# What fraction of the electrons sits in the Γ valley of strained germanium?

I am modelling a strained germanium layer with one conduction-band valley at Γ and four at L. Suppose the strain brings the Γ minimum level with the L minima. Does Γ then hold half of the electrons, one fifth, or some other share? How is the fraction derived for an arbitrary separation, which effective mass goes into it, and why are there four L valleys rather than eight?

---

## Answer

The share is set by the number of thermally accessible states in each valley, so it depends on the masses as well as on the number of valleys. For nondegenerate electrons it is

$$f_\Gamma=\frac{1}{1+4\,(m_L/m_\Gamma)^{3/2}\,e^{D/k_BT}},\qquad D=E_\Gamma-E_L ,$$

where $m_\Gamma$ is the density-of-states mass of the Γ valley and $m_L$ is that of a **single** L valley. Here is the derivation.

### Premises and conventions

1. The electrons are independent particles in a homogeneously strained layer. The layer is treated as bulk, so the wave vectors form a three-dimensional continuum. Each wave vector carries two spin states of equal energy.
2. The conduction band consists of one valley at Γ, with minimum $E_\Gamma$, and the valleys at the L points. Each valley is parabolic, with three positive principal masses.
3. The L valleys are equivalent: they share one minimum $E_L$ and one set of principal masses.
4. The conduction electrons are in equilibrium with one another. All valleys have the same temperature $T$ and the same chemical potential $\mu$.
5. The electrons are nondegenerate. With $E_{\min}$ the lower of $E_\Gamma$ and $E_L$, this means $z\equiv e^{(\mu-E_{\min})/k_BT}\ll1$, where $k_B$ is Boltzmann's constant.

Energies and masses are those of the strained crystal. With $D=E_\Gamma-E_L$, a positive $D$ puts Γ above L. Let $n_\Gamma$ be the electron density in the Γ valley and $n_L$ the density in one L valley.

### Step 1: Count the L valleys

The diamond structure has a face-centred cubic lattice. For a cubic lattice constant $a$, its primitive vectors are $\tfrac a2(0,1,1)$, $\tfrac a2(1,0,1)$ and $\tfrac a2(1,1,0)$. The L points are the centres of the eight hexagonal faces of the Brillouin zone,

$$\mathbf k=\frac{\pi}{a}(\pm1,\pm1,\pm1).$$

Two wave vectors label the same Bloch state when they differ by a reciprocal lattice vector, that is, by a vector whose scalar product with each primitive vector is a multiple of $2\pi$.

Opposite L points differ by $\tfrac{2\pi}{a}(\pm1,\pm1,\pm1)$. The scalar products are then $0$ or $\pm2\pi$, so opposite points are the same state. Any other pair differs by a vector of the type $\tfrac{2\pi}{a}(1,0,0)$ or $\tfrac{2\pi}{a}(1,1,0)$. Such a vector has a scalar product $\pm\pi$ with at least one primitive vector, so those points are distinct. The eight half-valleys inside the zone therefore join into **four** whole valleys. A homogeneous strain deforms the direct and reciprocal lattices together and preserves these scalar products, so the count survives.

Equal biaxial strain in the (001) plane satisfies premise 3 by symmetry. With $\varepsilon_{xx}=\varepsilon_{yy}$ and no shear components, the crystal keeps its fourfold screw axis along $[001]$. The rotation maps the directions as

$$[111]\to[\bar111]\to[\bar1\bar11]\to[1\bar11].$$

No two of these are opposite, so they represent the four valleys, which consequently have equal energies and masses. The total density and the fraction we want are

$$n=n_\Gamma+4n_L,\qquad f_\Gamma=\frac{n_\Gamma}{n}. \tag{1}$$

### Step 2: Find the density of states of one valley

Take a valley $v$, which is either Γ or one of the L valleys. Measure the wave vector $\mathbf q$ from its minimum, along its principal axes. By premise 2 the kinetic energy is

$$\epsilon=E-E_v=\frac{\hbar^2}{2}\left(\frac{q_1^2}{m_1}+\frac{q_2^2}{m_2}+\frac{q_3^2}{m_3}\right).$$

The states with kinetic energy below $\epsilon$ fill an ellipsoid with semi-axes $\sqrt{2m_i\epsilon}/\hbar$. Its volume is $4\pi/3$ times the product of the semi-axes. With periodic boundary conditions, a crystal of volume $V$ has $V/(2\pi)^3$ wave vectors per unit volume of $\mathbf q$ space. Including spin, the number of states below $\epsilon$ per unit crystal volume is

$$G_v(\epsilon)=\frac{2}{(2\pi)^3}\,\frac{4\pi}{3}\,\frac{(2\epsilon)^{3/2}\sqrt{m_1m_2m_3}}{\hbar^3}=\frac{1}{3\pi^2}\left(\frac{2m_v\epsilon}{\hbar^2}\right)^{3/2}.$$

The second form defines the density-of-states mass of the valley,

$$m_v=(m_1m_2m_3)^{1/3}. \tag{2}$$

The geometric mean appears because the count measures a volume. For an L valley with one longitudinal mass $m_l$ and two equal transverse masses $m_t$, it is $m_L=(m_lm_t^2)^{1/3}$. Differentiating $G_v$ gives the density of states,

$$g_v(\epsilon)=\frac{dG_v}{d\epsilon}=\frac{1}{2\pi^2}\left(\frac{2m_v}{\hbar^2}\right)^{3/2}\sqrt\epsilon . \tag{3}$$

### Step 3: Fill the states

By premises 1 and 4, each state is occupied according to the Fermi–Dirac distribution, so

$$n_v=\int_0^\infty\frac{g_v(\epsilon)\,d\epsilon}{1+e^{(E_v+\epsilon-\mu)/k_BT}} .$$

Substitute $x=\epsilon/k_BT$ and $\eta_v=(\mu-E_v)/k_BT$, and define the Fermi–Dirac integral with the normalisation

$$\mathcal F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt x\,dx}{1+e^{x-\eta}} .$$

The constants collect into

$$N_v=\frac{1}{2\pi^2}\left(\frac{2m_vk_BT}{\hbar^2}\right)^{3/2}\frac{\sqrt\pi}{2}=2\left(\frac{m_vk_BT}{2\pi\hbar^2}\right)^{3/2}, \tag{4}$$

the effective density of states of one valley, and the density becomes

$$n_v=N_v\,\mathcal F_{1/2}(\eta_v). \tag{5}$$

### Step 4: Take the nondegenerate limit

Write the occupation as $y/(1+y)$ with $y=e^{\eta-x}$. The difference $y-y/(1+y)$ equals $y^2/(1+y)$, which lies between $0$ and $y^2$. Hence

$$y-y^2\le\frac{y}{1+y}\le y .$$

Multiply by $2\sqrt{x/\pi}$ and integrate over $x$. The gamma-function integral

$$\frac{2}{\sqrt\pi}\int_0^\infty\sqrt x\,e^{-sx}\,dx=s^{-3/2},$$

taken at $s=1$ and $s=2$, gives

$$e^{\eta}\left(1-\frac{e^{\eta}}{2^{3/2}}\right)\le\mathcal F_{1/2}(\eta)\le e^{\eta}. \tag{6}$$

In each valley $e^{\eta_v}\le z$. We may therefore write

$$n_v=c_v\,N_v\,e^{\eta_v},\qquad 1-\delta\le c_v\le1,\qquad \delta=\frac{z}{2^{3/2}}. \tag{7}$$

Premise 5 makes $\delta$ small, and the nondegenerate limit consists of setting $c_v=1$.

### Step 5: Form the ratio

The valleys share one chemical potential, so it cancels from the difference

$$\eta_L-\eta_\Gamma=\frac{E_\Gamma-E_L}{k_BT}=\frac{D}{k_BT}.$$

In the ratio of the prefactors (4), the spin factor, the temperature and $\hbar$ cancel as well. Define

$$R\equiv\frac{4N_L}{N_\Gamma}=4\left(\frac{m_L}{m_\Gamma}\right)^{3/2}. \tag{8}$$

Then (7) with $c_v=1$ gives $4n_L/n_\Gamma=R\,e^{D/k_BT}$. Dividing the numerator and denominator of (1) by $n_\Gamma$ yields

$$\boxed{\,f_\Gamma=\frac{1}{1+4\left(\dfrac{m_L}{m_\Gamma}\right)^{3/2}\exp\left(\dfrac{D}{k_BT}\right)}\,} \tag{9}$$

This holds under premises 1 to 5. It is independent of the electron density, and strain enters through $D$ and the mass ratio.

The error caused by premise 5 follows from (7). Keeping the factors $c_v$ multiplies the numerator of (1) by $c_\Gamma$ and the denominator by a weighted mean of $c_\Gamma$ and $c_L$. Both multipliers lie between $1-\delta$ and $1$. For $\delta<1$, the fraction $f_\Gamma^{\rm FD}$ obtained with Fermi–Dirac statistics thus obeys

$$1-\delta\le\frac{f_\Gamma^{\rm FD}}{f_\Gamma}\le\frac{1}{1-\delta}. \tag{10}$$

### Consequences

**Which mass to use.** A combined mass for all four L valleys can be defined by $m_{L,\rm tot}^{3/2}=4m_L^{3/2}$. In terms of it, $R=(m_{L,\rm tot}/m_\Gamma)^{3/2}$. Inserting the combined mass into (9) while keeping the factor 4 would count the valleys twice.

**Where Γ holds half.** Setting $f_\Gamma=\tfrac12$ requires $R\,e^{D/k_BT}=1$, which occurs at

$$D_{1/2}=-k_BT\ln R . \tag{11}$$

Differentiating (9) gives $df_\Gamma/dD=-f_\Gamma(1-f_\Gamma)/k_BT$, which is negative. At fixed masses and temperature the fraction therefore rises steadily as Γ is lowered. If $R>1$, Γ must lie more than $k_BT\ln R$ below L to hold the majority.

**Level valleys.** At $D=0$ we have $\eta_\Gamma=\eta_L$, so the Fermi–Dirac integrals in (5) cancel from the ratio before any limit is taken:

$$f_\Gamma(D=0)=\frac{1}{1+R}. \tag{12}$$

This special case needs premises 1 to 4 and holds at any degeneracy. It equals one fifth when $m_L=m_\Gamma$ and is smaller when $m_L>m_\Gamma$.

### Numerical illustration: zero separation at 300 K

Take a model of strained germanium with $D=0$ at $T=$ 300 K, where $k_BT=$ 25.9 meV. In units of the free-electron mass $m_0$, assume the round values $m_\Gamma/m_0=$ 0.04, $m_l/m_0=$ 1.6 and $m_t/m_0=$ 0.08, all independent of strain. These masses are assumed parameters, so the results below belong to the model.

| Quantity | Equation | Value |
|---|---|---|
| Single-valley mass $m_L/m_0$ | (2) | 0.217 |
| $N_\Gamma$ | (4) | 2.01 × 10¹⁷ cm⁻³ |
| $4N_L$ | (4) | 1.02 × 10¹⁹ cm⁻³ |
| Weight ratio $R$ | (8) | 50.6 |
| Fraction $f_\Gamma$ at $D=0$ | (12) | 1.94 % |
| Separation $D_{1/2}$ for equal sharing | (11) | −101 meV |

Place the chemical potential 0.12 eV below the lowest band edge, so that $z=$ 0.00964. Equations (1) and (5) then give a total density of 9.95 × 10¹⁶ cm⁻³, of which 1.93 × 10¹⁵ cm⁻³ is in the Γ valley.

To find what the strain has gained, use the compiled values for unstrained germanium: a fundamental gap of 0.66 eV at 300 K (Wing 2021) and a direct gap of 0.8 eV at room temperature (Waroquiers 2013). The model assigns the fundamental gap to the L valleys and measures both gaps from the same valence-band maximum, so the unstrained separation is $D=$ 0.14 eV. With the same masses, (9) gives $f_\Gamma=$ 8.8 × 10⁻⁵. At the same $z$, (10) limits the Fermi–Dirac correction to this value to 0.34 % of itself.

Closing the separation thus multiplies the model's Γ fraction by 220. With the valleys level, the four L valleys still hold 50.6 electrons for each one at Γ, and **the Γ valley holds 1.94 % of the conduction electrons.**

The fraction $f_\Gamma$ from (9) is plotted on a logarithmic scale against the separation $D$ at $T=$ 300 K, for the model masses and for equal masses $m_L=m_\Gamma$. With the model masses it rises from 8.8 × 10⁻⁵ at the unstrained separation to 1.94 % at $D=0$, and reaches one half only at $D_{1/2}=$ −101 meV. Equal masses would give one fifth at $D=0$; the lighter Γ mass shifts the whole curve to lower $D$ by 66 meV.

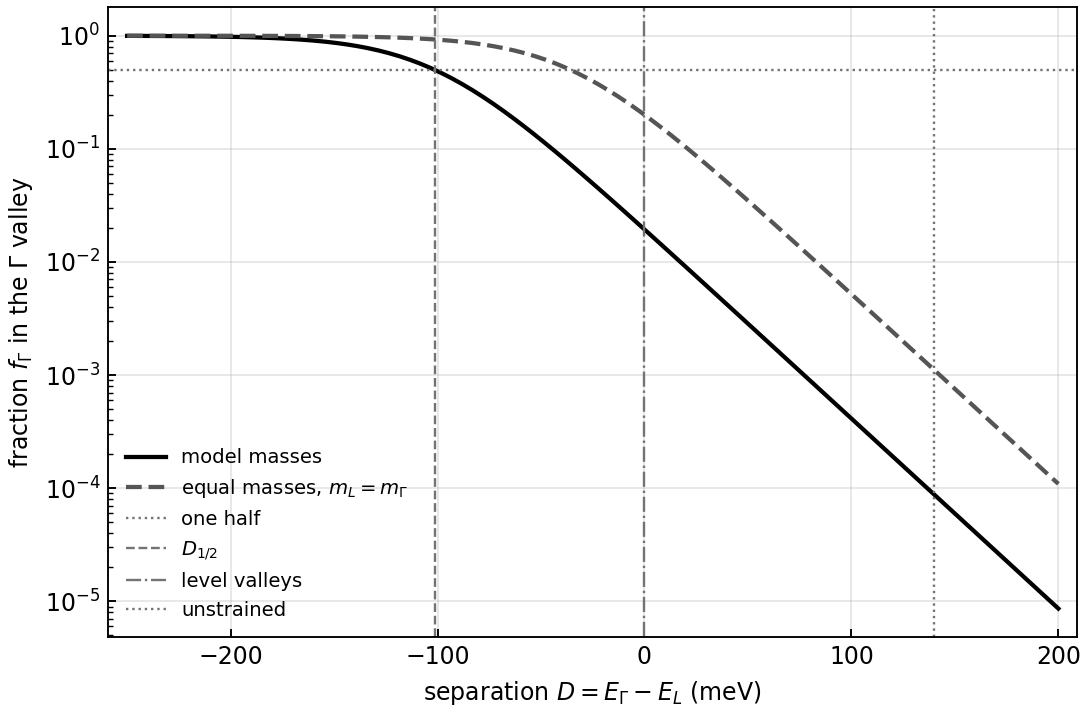

